# The unitary Fermi gas: pressure, Bertsch parameter and first sound

**1. On "zero range and infinite scattering length".** The phrase stands for a boundary condition on the wave function. Take $N$ nonrelativistic fermions of mass $m$, equally divided between two spin states, in a cube of side $L$ and volume $V=L^3$. The density $n=N/V$ counts both spin states. The wave function is antisymmetric within each spin state and vanishes on the walls. Wherever no two particles coincide it obeys

$$-\frac{\hbar^2}{2m}\sum_{i=1}^N\nabla_i^2\psi=E\psi. \tag{1}$$

The interaction enters through the Bethe–Peierls condition. Let two particles of opposite spin approach to a distance $r$, with their centre of mass and all other positions held fixed. Then

$$\psi=A\left(\frac1r-\frac1a\right)+o(1), \tag{2}$$

where $A$ depends on the fixed coordinates and $a$ is the s-wave scattering length. Unitarity means $1/a=0$. The constant term then disappears while the $1/r$ term remains, which distinguishes this gas from the ideal gas with its regular wave functions.

Three further premises are used.

- **(A)** Equations (1) and (2) define a Hamiltonian with a spectrum bounded below, and no further length enters where three or more particles meet.
- **(B)** The gas is in equilibrium and has a thermodynamic limit, in which energy, entropy and grand potential are extensive.
- **(C)** The ground-state energy per particle is positive in that limit.

**2. On "the interaction leaves no scale".** The statement concerns how the energy levels respond to a dilation. Let $\psi(X)$ be an eigenfunction, with $X$ the set of all positions, and for $\gamma>0$ define

$$\psi_\gamma(X)=\gamma^{-3N/2}\,\psi(X/\gamma).$$

This function is normalised in a cube of side $\gamma L$, vanishes on its walls and has the same antisymmetry. Each second derivative supplies a factor $\gamma^{-2}$, so it solves (1) with energy $E/\gamma^2$. Near a pair of opposite spins, the bracket in (2) becomes

$$\frac{\gamma}{r}-\frac1a=\gamma\left(\frac1r-\frac1{\gamma a}\right).$$

The prefactor is absorbed into $A$, so $\psi_\gamma$ satisfies (2) with scattering length $\gamma a$. By (A) there is no other condition to check. The dilation is invertible and therefore maps the whole spectrum, level by level:

$$E_j(\gamma L,\gamma a)=\gamma^{-2}E_j(L,a). \tag{3}$$

For finite nonzero $a$ this relates two different interactions. At $1/a=0$ it relates the same interaction in two different boxes. Measuring positions in units of $L$ and energies in units of $\hbar^2/mL^2$ then removes $L$, $m$ and $\hbar$ from the problem, and

$$E_j=\frac{\hbar^2}{mV^{2/3}}\,\varepsilon_j(N), \tag{4}$$

where the $\varepsilon_j$ are pure numbers fixed by the populations of the two spin states and the level index.

**3. On "$P=\frac{2}{3}E/V$, as for an ideal gas".** The relation holds for each level before any thermal average is taken. The pressure of level $j$ is $P_j=-\partial E_j/\partial V$. Differentiate (3) with respect to $\gamma$ at $\gamma=1$, and use $V\partial_V=\frac{1}{3}L\,\partial_L$ and $a\,\partial_a=-a^{-1}\partial/\partial(1/a)$:

$$P_jV=\frac23E_j-\frac1{3a}\,\frac{\partial E_j}{\partial(1/a)}.$$

At unitarity the last term is absent, as direct differentiation of (4) confirms. Every level then has the same ratio of $P_jV$ to $E_j$, and averaging with the Boltzmann weights gives

$$P=\frac{2}{3}\,\frac{E}{V} \tag{5}$$

at every temperature. From here on $E$ denotes the mean energy of the homogeneous gas, interaction included. No assumption about the phase of the gas was made, so (5) applies to a normal fluid and to a superfluid alike.

**4. On "by dimensional analysis, $P=(k_BT/\lambda^3)f(\beta\mu)$".** Two steps are involved: scaling reduces the variables to two, and extensivity removes one of them. Give both spin states the chemical potential $\mu$, measured from the energy of a free particle at rest, and define

$$\beta=\frac1{k_BT},\qquad x=\beta\mu,\qquad z=e^{x},\qquad \lambda=\sqrt{\frac{2\pi\hbar^2}{mk_BT}}.$$

Since $\beta\hbar^2/m=\lambda^2/2\pi$, the grand partition function built from (4) is

$$\Xi=\sum_{N}z^N\sum_j\exp\left[-\frac{\varepsilon_j(N)}{2\pi}\left(\frac{\lambda^3}{V}\right)^{2/3}\right],$$

where $j$ now also runs over the divisions of $N$ between the spin states. Thus $\ln\Xi$ is a function of $x$ and $V/\lambda^3$. By (B), $\ln\Xi/V$ tends to $\beta P$ as $V\to\infty$ at fixed $T$ and $\mu$. The leading term of $\ln\Xi$ must therefore be linear in $V/\lambda^3$, with a coefficient that depends on $x$:

$$P=\frac{k_BT}{\lambda^3}\,f(\beta\mu). \tag{6}$$

The function $f$ is built from the pure numbers $\varepsilon_j$. It is consequently the same for all gases that satisfy the premises, whatever their mass, and this is the meaning of *universal* thermodynamics.

The Gibbs–Duhem relation $dP=(S/V)\,dT+n\,d\mu$ supplies the density and the entropy $S$. With $k_BT/\lambda^3\propto T^{5/2}$ and $\partial x/\partial T=-x/T$,

$$n=\frac{f'(x)}{\lambda^3},\qquad \frac SV=\frac{k_B}{\lambda^3}\left[\frac52f(x)-xf'(x)\right]. \tag{7}$$

In the Euler relation $E/V=TS/V-P+\mu n$ the two terms containing $xf'$ cancel. What remains is $E/V=\frac52P-P=\frac32P$, in agreement with (5).

**5. On "the same form, but a different function".** The ideal gas also obeys (4), and hence (5) and (6). The interaction shows in $f$, as the second order of the virial expansion in $z$ demonstrates. For two ideal spin components, with $q^2$ the kinetic energy of a particle in units of $k_BT$,

$$f_0=\frac{8}{\sqrt\pi}\int_0^\infty q^2\ln\left(1+ze^{-q^2}\right)dq=2z-2^{-3/2}z^2+O(z^3).$$

The coefficient of $z^2$ in $\ln\Xi$ is $Q_2-Q_1^2/2$, where $Q_N$ is the canonical partition function. The interaction changes $Q_2$ through the pair of opposite spins. In a large volume the centre of mass of this pair, of mass $2m$, contributes a factor $2^{3/2}V/\lambda^3$. Its relative motion has energy $\hbar^2k^2/m$, and (2) acts on the s wave, because the higher partial waves vanish at $r=0$.

Enclose the relative motion in a sphere of radius $D$ and write $\chi=r\psi$, with $\chi(D)=0$. Without interaction $\chi(0)=0$, so $\chi=\sin kr$ and $k=j\pi/D$ with $j=1,2,\dots$ At unitarity (2) requires $\chi'(0)=0$, so $\chi=\cos kr$ and $k=(j-\frac12)\pi/D$. There is no level of negative energy, since $\cosh\kappa r$ has no zero. With $t=\pi^2\beta\hbar^2/mD^2$, the relative partition function changes by

$$\Delta=\sum_{j=1}^\infty\left[e^{-t(j-1/2)^2}-e^{-tj^2}\right]=\frac12+\frac12\sum_{j=-\infty}^{\infty}\left[e^{-t(j-1/2)^2}-e^{-tj^2}\right].$$

By Poisson summation, each of the two sums over all integers equals $\sqrt{\pi/t}$ plus terms that vanish exponentially as $t\to0$. Hence $\Delta\to\frac12$ for $D\to\infty$. The interaction adds $2^{3/2}\Delta\,z^2=\sqrt2\,z^2$ to $f_0$, giving

$$f=2z+\frac{3\sqrt2}{4}z^2+O(z^3).$$

Equation (7) then gives $n\lambda^3=2z+\frac{3\sqrt2}{2}z^2+O(z^3)$. Eliminating $z$,

$$\frac{P}{nk_BT}=1-\frac{3\sqrt2}{16}\,n\lambda^3+O\!\left(n^2\lambda^6\right). \tag{8}$$

The same steps applied to $f_0$ give $+\sqrt2/16$ as the coefficient of $n\lambda^3$. The interaction thus reverses the sign of the first correction to the classical pressure while leaving (5) intact.

**6. On "one number describes the ground state".** At $T=0$, equation (4) can be written

$$\frac EN=\frac{\hbar^2n^{2/3}}{m}\,\frac{\varepsilon_0(N)}{N^{5/3}}.$$

By (B) the left side has a limit as $N\to\infty$ at fixed $n$, so $\varepsilon_0(N)/N^{5/3}$ tends to a constant. To express that constant, define

$$k_F=(3\pi^2n)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad v_F=\frac{\hbar k_F}{m}. \tag{9}$$

These are measures of the density, and their use does not assume that the interacting gas has a Fermi surface. An ideal gas of the same density fills a sphere of radius $k_F$ in each spin state. The mean of $k^2$ over that sphere is $\frac35k_F^2$, so its energy per particle is $\frac35E_F$.

Both energies are proportional to $\hbar^2n^{2/3}/m$. Their ratio is a pure number independent of density and mass, the **Bertsch parameter** $\xi$:

$$\frac EN=\frac35\,\xi E_F. \tag{10}$$

Premise (C) states that $\xi>0$. The scaling argument does not fix its value, which is contained in the many-body eigenvalue $\varepsilon_0(N)$.

At fixed volume (10) gives $E\propto N^{5/3}$, so $\mu=\partial E/\partial N=\frac53E/N$. Together with (5),

$$\mu=\xi E_F,\qquad P=\frac25\,\xi\,nE_F. \tag{11}$$

It follows that $\partial\mu/\partial n=2\xi E_F/3n$. Premise (C) is therefore equivalent to a positive compressibility of the ground state.

**7. On "the ideal-gas result times $\xi$".** The power of $\xi$ depends on what is held fixed in the comparison. At equal density, (11) makes the pressure $\xi$ times the ideal one. To compare at equal chemical potential, solve $\mu=\xi E_F$ for the density and use $P=\frac25n\mu$:

$$n=\frac1{3\pi^2}\left(\frac{2m\mu}{\xi\hbar^2}\right)^{3/2},\qquad P=\frac{2}{15\pi^2}\left(\frac{2m}{\xi\hbar^2}\right)^{3/2}\mu^{5/2}. \tag{12}$$

At equal $\mu>0$ the factor is $\xi^{-3/2}$. The limit $T\to0$ at fixed positive $\mu$ is the limit $x\to\infty$, and matching (6) to (12) yields

$$f(x)\sim\frac{16}{15\sqrt\pi}\,\xi^{-3/2}x^{5/2}\qquad(x\to\infty).$$

The virial coefficients and the Bertsch parameter thus describe the two ends of a single function.

**8. On "the speed of sound follows from the equation of state".** This step needs a dynamical premise in addition to the equilibrium ones.

- **(D)** The gas moves with a single velocity field $\mathbf u$, stays in local equilibrium, and has no viscosity or heat conduction, so that each fluid element keeps its entropy per particle.

We adopt (D) for long waves in the normal fluid and in the superfluid at $T=0$. Motion with separate normal and superfluid velocities lies outside this premise. *First sound* here means the density wave that (D) describes.

Linearise the continuity and Euler equations about a uniform gas at rest:

$$\frac{\partial\,\delta n}{\partial t}+n\,\nabla\!\cdot\mathbf u=0,\qquad mn\,\frac{\partial\mathbf u}{\partial t}=-\nabla\delta P.$$

Here $t$ denotes time. Take the time derivative of the first equation and the divergence of the second, and eliminate $\mathbf u$. By (D), $\delta P=(\partial P/\partial n)_{S/N}\,\delta n$, so

$$\frac{\partial^2\delta n}{\partial t^2}=c^2\nabla^2\delta n,\qquad c^2=\frac1m\left(\frac{\partial P}{\partial n}\right)_{S/N}.$$

The derivative can be found without knowing $f$. At fixed $S$ and $N$ the first law reads $dE=-P\,dV$, which (5) turns into $dE/E=-\frac23\,dV/V$. Along an adiabat, therefore, $E\propto V^{-2/3}$ and $P\propto n^{5/3}$. This gives

$$c^2=\frac{5P}{3mn}=\frac{10}{9}\,\frac{E}{Nm} \tag{13}$$

at any temperature at which (D) holds. For $n\lambda^3\to0$, equations (8) and (13) reduce to $c^2=5k_BT/3m$. At $T=0$, insert (10) and $E_F=\frac12mv_F^2$:

$$c^2=\frac{2\xi E_F}{3m},\qquad\text{that is,}\qquad c=v_F\sqrt{\frac\xi3}. \tag{14}$$

The ground-state relation $dP=n\,d\mu$ provides a second route, $mc^2=n\,\partial\mu/\partial n=\frac23\xi E_F$, with the same result. A thermal mean energy cannot lie below the ground-state energy, so (14) is also a lower bound on (13) at the given density.

**9. On "in a trap, $\xi$ becomes $\sqrt\xi$".** The change of power comes from the adjustment of the density at fixed particle number. Take $T=0$ and the potential $U=\frac12m\sum_\alpha\omega_\alpha^2r_\alpha^2$, with $\alpha$ running over the three axes and $\bar\omega=(\omega_1\omega_2\omega_3)^{1/3}$. The additional premise is the local density approximation: each volume element has the energy (10) of a uniform gas at the local density, so

$$E_{\rm trap}=\int\left[\frac35\,\xi\,nE_F(n)+Un\right]d^3r.$$

Minimise this at fixed $N$ with a Lagrange multiplier $\mu_0$. For $\xi>0$ the integrand is convex in $n$, so the stationary profile is the minimum. It obeys $\xi E_F(n)+U=\mu_0$ where $U<\mu_0$, and $n=0$ elsewhere. By (12),

$$n=n_0(1-w^2)^{3/2},\qquad w^2=\sum_\alpha\frac{r_\alpha^2}{R_\alpha^2},\qquad R_\alpha^2=\frac{2\mu_0}{m\omega_\alpha^2},$$

where $n_0$ is the density (12) at $\mu=\mu_0$ and the $R_\alpha$ are the semi-axes of the cloud. The volume element is $4\pi R_1R_2R_3\,w^2dw$, and the integrals required are

$$\int_0^1w^2(1-w^2)^{3/2}dw=\frac{\pi}{32},\quad \int_0^1w^4(1-w^2)^{3/2}dw=\frac{3\pi}{256},\quad \int_0^1w^2(1-w^2)^{5/2}dw=\frac{5\pi}{256}.$$

The first fixes the particle number,

$$N=\frac{\pi^2}{8}\,n_0R_1R_2R_3=\frac{\mu_0^3}{3\,\xi^{3/2}(\hbar\bar\omega)^3}.$$

Solving for $\mu_0$ and inserting it into $R_\alpha$ gives

$$\mu_0=\sqrt\xi\,(3N)^{1/3}\hbar\bar\omega,\qquad R_\alpha=\xi^{1/4}\,(24N)^{1/6}\sqrt{\frac{\hbar\bar\omega}{m\omega_\alpha^2}}. \tag{15}$$

Since $U=\mu_0w^2$, the ratio of the second integral to the first gives a potential energy $\frac38N\mu_0$. The local internal energy per particle is $\frac35\mu_0(1-w^2)$, so the third integral gives an internal energy $\frac35\cdot\frac58N\mu_0=\frac38N\mu_0$. Their sum is

$$E_{\rm trap}=\frac34N\mu_0=\frac34\sqrt\xi\,(3N)^{1/3}N\hbar\bar\omega. \tag{16}$$

Setting $\xi=1$ recovers the ideal gas in the same approximation. At equal $N$ and equal trap frequencies, the energy is thus multiplied by $\sqrt\xi$ and each radius by $\xi^{1/4}$. The two factors are linked: the central density changes by $\xi^{-3/4}$, the central Fermi energy by $\xi^{-1/2}$, and the product $\xi E_F$ by $\xi^{1/2}$.

The density of the unitary cloud peaks at $\xi^{-3/4}$ = 2.11 times the central density of the ideal gas and falls to zero already at $\xi^{1/4}$ = 0.78 times the ideal radius, for the assumed value $\xi$ = 0.37. The figure shows both profiles along a trap axis at $T=0$, for equal $N$ and equal trap frequencies, in units of the ideal cloud's central density and semi-axis. The interaction compresses the cloud but leaves the form $(1-w^2)^{3/2}$ unchanged.

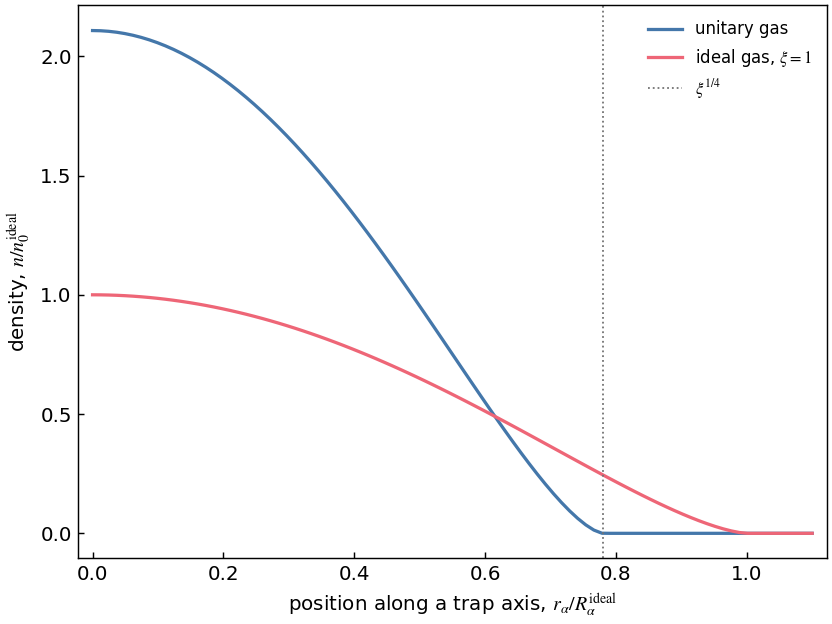

**10. On the size of $c$ in homogeneous $^6$Li.** Model the gas as two equally populated spin states of atoms of mass 6.015 amu, obeying premises (A) to (D), at $T=0$ and total density $n$ = 10¹² cm$^{-3}$. For the Bertsch parameter take the assumed value $\xi$ = 0.37. The results that contain $\xi$ belong to this model. Equations (9) to (11) give:

| Quantity | Formula | Value |
|---|---|---|
| Fermi wave number | $(3\pi^2n)^{1/3}$ | 3.09 × 10⁴ cm$^{-1}$ |
| Fermi velocity | $\hbar k_F/m$ | 32.7 mm/s |
| Fermi energy over $k_B$ | $\hbar^2k_F^2/(2mk_B)$ | 3.86 × 10⁻⁷ K |
| Chemical potential over $k_B$ | $\xi E_F/k_B$ | 1.43 × 10⁻⁷ K |
| Energy per particle over $k_B$ | $3\xi E_F/(5k_B)$ | 8.57 × 10⁻⁸ K |
| Pressure | $2\xi nE_F/5$ | 7.89 × 10⁻¹³ Pa |

With $\xi=1$, equation (14) would give $v_F/\sqrt3$ = 18.9 mm/s. The interaction multiplies this by $\sqrt\xi$ = 0.608, so the first sound speed of the model gas is

$c=v_F\sqrt{\xi/3}$ = **11.5 mm/s**.